# N atoms downstream of a remote source: response of the axial decay

## Question

A remote source feeds N atoms into an argon carrier. They travel down a long tube to an oxide surface that is to be nitrided. One condition at a time is changed. Predict whether the N density decays faster or slower along the tube, and by what factor.

**Base state**

- Tube radius $R$: 2 cm. Gas temperature $T$: 300 K. Pressure $p$: 100 Pa.
- Plug velocity $u$: 0.5 m/s.
- Diffusivity $D$ of N in argon at this $p$ and $T$: 300 cm²/s (assumed).
- Wall loss probability per collision $\gamma$: 2 × 10⁻⁴ (assumed).
- Mass of N: 14.007 amu.

**Changes**

1. $\gamma$ doubled.
2. Gas flow doubled at fixed pressure.
3. Pressure doubled at fixed molar flow.
4. Pressure doubled at fixed velocity.
5. Radius doubled, then quadrupled, at fixed volumetric flow.
6. Gas flow doubled at fixed pressure, now with the N production rate held instead of the density at the source.

In changes 1–5 the density $n_0$ at the source exit, $x=0$, is held. All numbers below belong to this model.

## The result to use

**Premises.** Steady state; N dilute in argon; uniform $u$, $T$ and $p$ along the tube; density uniform over the cross-section; loss at the wall alone, with constant $\gamma$; uptake by the sample left out of the balance. The flow points along $+x$.

**Loss frequency.** A Maxwellian gas sends the flux $n\bar v/4$ to the wall, with $\bar v=\sqrt{8k_BT/(\pi m)}$. For a slice of length $dx$,

$$k\,n\,\pi R^2dx=\gamma\frac{n\bar v}{4}\,2\pi R\,dx\quad\Rightarrow\quad k=\frac{\gamma\bar v}{2R}.$$

Here $k$ is 3.37 s⁻¹.

**Check on radial uniformity.** The wall condition $-D\,\partial n/\partial r=\gamma\bar v n/4$ gives a relative wall gradient $R\,|\partial\ln n/\partial r|=\gamma\bar vR/(4D)$. This is 0.0224 in the base state. It grows at most fourfold in the changes listed, and so stays below 1/10.

**Axial balance.** The flux is $un-D\,dn/dx$, so

$$D\frac{d^2n}{dx^2}-u\frac{dn}{dx}-kn=0.$$

Insert $n=n_0e^{-qx}$:

$$Dq^2+uq=k.$$

The density must vanish far downstream, which selects the positive root:

$$\boxed{q=\frac{s-u}{2D}=\frac{2k}{s+u},\qquad s=\sqrt{u^2+4Dk}}$$

**Limits.** Let $g=Dk/u^2$.

- Fast flow, $g\to0$: $s\to u$, so $q\to k/u$.
- Slow flow, $g\to\infty$: $s\to2\sqrt{Dk}$, so $q\to\sqrt{k/D}$.

The base state has $g$ = 0.404, a decay constant $q$ of 5.15 m⁻¹ and a decay length $1/q$ of 19.4 cm.

## Response exponents

Differentiate $Dq^2+uq=k$ and use $2Dq+u=s$:

$$s\,dq=dk-q\,du-q^2\,dD.$$

Define $\beta=u/s=1/\sqrt{1+4g}$, which lies between 0 (slow flow) and 1 (fast flow). Then

$$\frac{\partial\ln q}{\partial\ln k}=\frac{1+\beta}{2},\qquad
\frac{\partial\ln q}{\partial\ln u}=-\beta,\qquad
\frac{\partial\ln q}{\partial\ln D}=-\frac{1-\beta}{2}.$$

The three exponents add to zero: multiplying $k$, $u$ and $D$ by one factor rescales time and leaves the decay in space unchanged.

In the base state $\beta$ = 0.618.

## Change 1: wall loss doubled

**Reasoning.** $k$ doubles. Atoms are lost sooner, so $q$ rises. The exponent lies between 1/2 and 1, so the factor lies between $\sqrt2$ and 2. As $k$ grows, $\beta$ falls and the exponent shrinks. The base exponent therefore gives an upper bound, $2^{(1+\beta)/2}$ = 1.75.

**Calculation.** $q$ is multiplied by 1.71.

## Change 2: flow doubled at fixed pressure

**Reasoning.** $u$ doubles; $D$ and $k$ stay. Atoms are carried farther within their lifetime, so $q$ falls. The factor lies between 1/2 and 1. As $u$ grows, $\beta$ rises and the response steepens, so the factor lies below $2^{-\beta}$ = 0.651.

**Calculation.** $q$ is multiplied by 0.599.

## Change 3: pressure doubled at fixed molar flow

**Reasoning.** At fixed $T$, the ideal-gas law gives $u\propto1/p$, and kinetic theory of a dilute gas gives $D\propto1/p$. $k$ does not contain $p$. Both means of transport are halved while the loss frequency stays. By the time-rescaling property this equals doubling $k$ at fixed $u$ and $D$. The factor must be that of change 1.

**Calculation.** $q$ is multiplied by 1.71.

## Change 4: pressure doubled at fixed velocity

**Reasoning.** The molar flow is now doubled as well. $D$ alone is halved. Diffusion down the gradient helps atoms downstream, so weakening it raises $q$. The exponent has magnitude $(1-\beta)/2$, below 1/2, so the factor lies between 1 and $\sqrt2$. Halving $D$ raises $\beta$ and weakens the response, which lowers the upper bound to $2^{(1-\beta)/2}$ = 1.14.

**Calculation.** $q$ is multiplied by 1.12.

Changes 3 and 4 differ in what is held fixed. The statement "pressure doubled" does not set the size of the response until the flow condition is named.

## Change 5: wider tube at fixed volumetric flow

**Reasoning.** Two effects compete:

- $k\propto1/R$: fewer wall collisions, slower decay;
- $u\propto1/R^2$: slower transport, faster decay.

Their sum is

$$\frac{d\ln q}{d\ln R}=-\frac{1+\beta}{2}+2\beta=\frac{3\beta-1}{2}.$$

The sign reverses at $\beta=1/3$, that is at $g=2$. Since $g\propto R^3$, $q$ rises with $R$ in narrow tubes, peaks at

$$R^*=R\left(\frac{2}{g}\right)^{1/3},$$

and falls in wider ones. Here $R^*$ is 3.41 cm, between the base radius and its double. A doubling thus crosses the peak, and the local exponent cannot settle the sign.

The full balance can. For a radius multiplied by $\rho$, the old $q$ still fits if

$$Dq^2+\frac{uq}{\rho^2}=\frac{k}{\rho}\quad\Rightarrow\quad Dq^2\rho^2-k\rho+uq=0.$$

One root is $\rho=1$. The product of the roots is $u/(Dq)$, so the other is

$$\rho_0=\frac{u}{Dq}=\frac{2\beta}{1-\beta}.$$

Between the roots the quadratic is negative: the loss term exceeds what the old $q$ balances, and $q$ must rise. Beyond $\rho_0$ it must fall. Here $\rho_0$ = 3.24. Doubling the radius speeds the decay; quadrupling it slows the decay.

**Calculation.** $q$ is multiplied by 1.11 for the doubled radius and by 0.933 for the quadrupled one.

The decay constant $q$, relative to its base value, is plotted against the radius factor $\rho$, with the volumetric flow, $p$, $T$ and $\gamma$ held at their base values. It rises to a peak at $\rho$ = 1.70, then falls and crosses the base value again at $\rho_0$ = 3.24. The doubled radius lies past the peak but still above the base value, the quadrupled one below it.

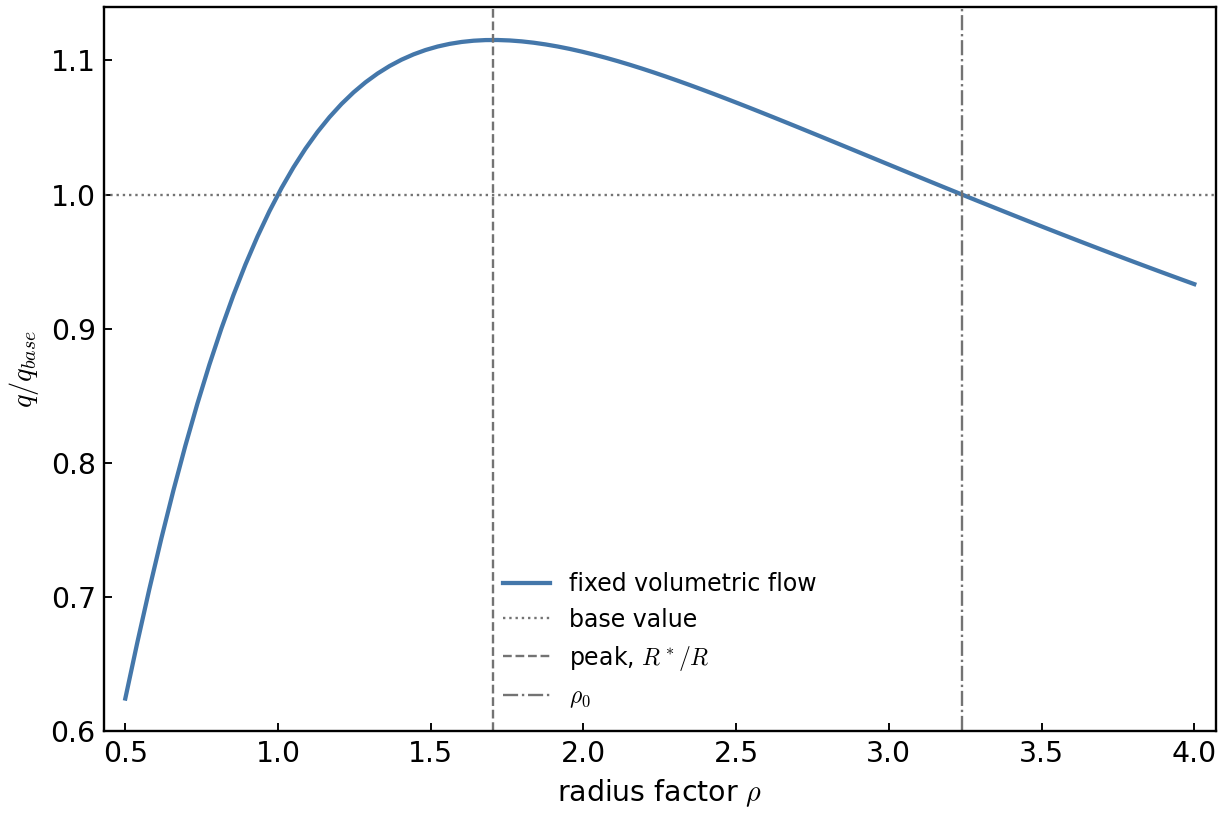

## Summary of changes 1–5

The last column is the density at 40 cm relative to $n_0$.

| State | $q/q_\text{base}$ | $1/q$ (cm) | $n/n_0$ |
|---|---|---|---|
| Base | 1 | 19.4 | 0.128 |
| 1: $\gamma$ doubled | 1.71 | 11.4 | 0.0295 |
| 2: flow doubled | 0.599 | 32.4 | 0.291 |
| 3: $p$ doubled, molar flow fixed | 1.71 | 11.4 | 0.0295 |
| 4: $p$ doubled, velocity fixed | 1.12 | 17.4 | 0.100 |
| 5a: $R$ doubled | 1.11 | 17.6 | 0.103 |
| 5b: $R$ quadrupled | 0.933 | 20.8 | 0.147 |

## Change 6: flow doubled at fixed N production

**Added premise.** The source is a thin plane at $x=0$ that makes $S$ atoms per unit area and time. The tube extends far in both directions with the same $u$, $D$ and $k$.

Upstream, back-diffusion works against the flow. The solution that vanishes far upstream is

$$n=n_0e^{Px},\quad x<0,\qquad P=\frac{s+u}{2D}.$$

The flux leaving downstream minus the flux arriving from upstream equals $S$:

$$(u+Dq)n_0-(u-DP)n_0=D(P+q)n_0=s\,n_0=S.$$

Hence $n(x)=(S/s)\,e^{-qx}$ for $x>0$. The fraction of atoms lost upstream is

$$\frac{1}{S}\int_{-\infty}^{0}kn\,dx=\frac{k}{sP}=\frac{Dq}{s}=\frac{1-\beta}{2}.$$

**Reasoning.** Faster flow lowers the source density, because $s$ rises, but it also lengthens the reach. At fixed $S$,

$$\frac{\partial\ln n(x)}{\partial\ln u}=\beta\,(qx-\beta).$$

The density falls near the source, where $qx<\beta$, and rises far from it. As $u$ grows, $q$ falls and $\beta$ rises, so the bracket decreases throughout the change.

- At 5 cm the bracket starts negative and stays so: the density falls.
- At 40 cm the bracket is still positive after the doubling: the density rises.

**Calculation.** With $s'$ and $q'$ for the doubled flow,

$$\frac{n'(x)}{n(x)}=\frac{s}{s'}\,e^{(q-q')x}.$$

The density is multiplied by 0.757 at 5 cm and by 1.56 at 40 cm. The two effects cancel at

$$x_c=\frac{\ln(s'/s)}{q-q'},$$

which is 18.5 cm. The fraction lost upstream drops from 0.191 to 0.0780.

The same turn of the flow controller therefore raises the N density at a distant sample and lowers it at a near one when production is fixed. When $n_0$ is fixed, as in change 2, it raises the density at every $x>0$.